# How the resistance of a disk electrode responds to conductivity, kinetics and size

**Question.** A copper disk of diameter 3 mm lies flush in an insulating plane, in acid copper solution near equilibrium. How does its resistance $R$ change if, one at a time,

1. the conductivity $\kappa$ is halved,
2. the area resistance of charge transfer $r_{ct}$ is doubled,
3. the diameter is doubled?

## Model and conventions

The solution has uniform composition and fills the half-space in front of the plane. The counter electrode is infinitely far away, and its interface is left out of $R$. The electrode potential $V$ is measured from its zero-current value, and the potential $\phi$ in the solution vanishes far away. Current $I$ into the solution counts as positive. Linear kinetics mean $V-\phi=r_{ct}\,i$ on the disk, and $R=V/I$.

The disk radius is $a$, and $Wa=\kappa r_{ct}/a$. The model assumes $\kappa=$ 50 S/m and $r_{ct}=$ 1 Ω cm², so $Wa=$ 3.33.

## The bounds

Let $j$ be any trial current density on the disk with total $I$, and $\phi_j$ the potential it causes. Its dissipation is
$$P[j]=r_{ct}\int j^2\,dA+\int j\,\phi_j\,dA .$$
Write $j=i+\delta$, where $i$ is the true density and $\int\delta\,dA=0$. By reciprocity, the cross term is twice $\int\delta\,(r_{ct}i+\phi_i)\,dA=V\int\delta\,dA=0$. The term quadratic in $\delta$ is non-negative, so $P[j]\ge P[i]=RI^2$.

Define the dimensionless shape factors $k=a^2\int j^2dA/I^2$ and $o=\kappa a\int j\phi_j\,dA/I^2$. Then
$$\kappa aR=\min_j\,(Wa\,k+o).$$

**Lower bound.** The Cauchy–Schwarz inequality gives $k\ge1/\pi$, with equality for uniform current. The argument above with $r_{ct}=0$ shows that $o$ is least when the solution potential is constant over the disk. To find that value, use polar coordinates about a point of the disk:
$$\phi_j=\frac1{2\pi\kappa}\int_0^\pi d\theta\int_{\text{chord}}j\,ds .$$
For $j=I/(2\pi a\sqrt{a^2-r^2})$, a chord of half-length $h$ has $a^2-r^2=h^2-s^2$, with $s$ measured from its midpoint. Each chord integral is therefore $I/(2a)$, and $\phi_j=I/(4\kappa a)$ everywhere on the disk. Hence $o\ge1/4$.

**Upper bound.** Take uniform current, $j=I/(\pi a^2)$. The chord through a point at radius $r$ has length $2\sqrt{a^2-r^2\sin^2\theta}$, so
$$\int j\phi_j\,dA=\frac{2j^2}{\kappa}\int_0^\pi d\theta\int_0^a r\sqrt{a^2-r^2\sin^2\theta}\,dr=\frac{8j^2a^3}{3\kappa},$$
which gives $o=8/(3\pi^2)$. Together,
$$\boxed{\frac1{4\kappa a}\le R-\frac{r_{ct}}{\pi a^2}\le\frac8{3\pi^2\kappa a}}$$

The upper limit exceeds the lower by 8.08 percent, whatever $Wa$ is. For the starting disk, $R$ lies between 17.48 and 17.75 Ω.

## Reasoning first

Write $R=r_{ct}/(\pi a^2)+g(Wa)/(\kappa a)$, with $1/4\le g\le8/(3\pi^2)$. Here
$$g(Wa)=\min_j\,[Wa\,(k-1/\pi)+o],$$
and since $k\ge1/\pi$, $g$ cannot fall as $Wa$ rises.

- **Half the conductivity:** $R$ rises. The first term stays, and the second roughly doubles, since $g$ is confined to its narrow range.
- **Double the charge-transfer resistance:** $R$ rises. The first term doubles, and the second can grow only within the range of $g$.
- **Double the diameter:** $R$ falls to less than half. The first term drops to a quarter. The second has its denominator doubled, while $g$ does not rise because $Wa$ is halved.

## Then the calculation

**1. Conductivity.** The change is $\Delta R=[g(Wa/2)+g(Wa/2)-g(Wa)]/(\kappa a)$, with the old $\kappa$ and $Wa$. For every trial density,
$$2\left[\frac{1}{2}\,Wa\,(k-1/\pi)+o\right]=[Wa\,(k-1/\pi)+o]+o\ge g(Wa)+\frac{1}{4} ,$$
so the bracket in $\Delta R$ is at least $1/4$. Since $g(Wa/2)\le g(Wa)$, it is at most $g(Wa)\le8/(3\pi^2)$.

**2. Kinetics.** Here $\Delta R=r_{ct}/(\pi a^2)+[g(2Wa)-g(Wa)]/(\kappa a)$. The bracket lies between 0 and $8/(3\pi^2)-1/4$.

**3. Diameter.** The decrease is
$$-\Delta R=\frac{3r_{ct}}{4\pi a^2}+\frac{g(Wa)-\frac{1}{2}\,g(Wa/2)}{\kappa a}.$$
The numerator is at least $g(Wa)/2\ge1/8$ and at most $8/(3\pi^2)-1/8$.

| Single change | Direction of $R$ | Least size of change (Ω) | Greatest size of change (Ω) |
|---|---|---:|---:|
| $\kappa\to\kappa/2$ | up | 3.33 | 3.60 |
| $r_{ct}\to2r_{ct}$ | up | 14.1 | 14.4 |
| $a\to2a$ | down | 12.3 | 12.5 |

**Answer.** In this model, doubling $r_{ct}$ raises $R$ by more than halving $\kappa$ does, and doubling the diameter lowers $R$ to less than half. The bounds fix all three signs and confine each size to the interval in the table, without solving for the current distribution.

Doubling $r_{ct}$ is compared with halving $\kappa$ in the plot, through the bounds on $\kappa a\,\Delta R$ against $Wa$, where $\kappa$ and $Wa$ are the values before the change and $a$ is held fixed. Doubling $r_{ct}$ certainly raises $R$ more when $Wa$ is above 0.849, as it is for the starting disk, and certainly raises it less when $Wa$ is below 0.722. Between these values the bounds overlap and do not settle the order.

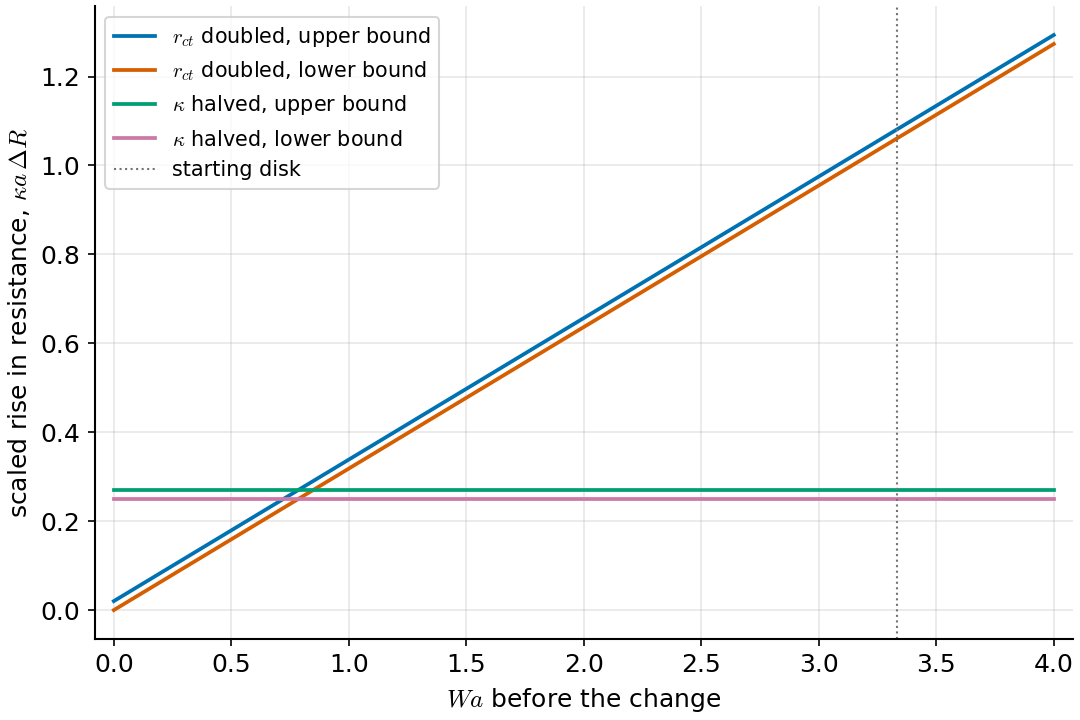

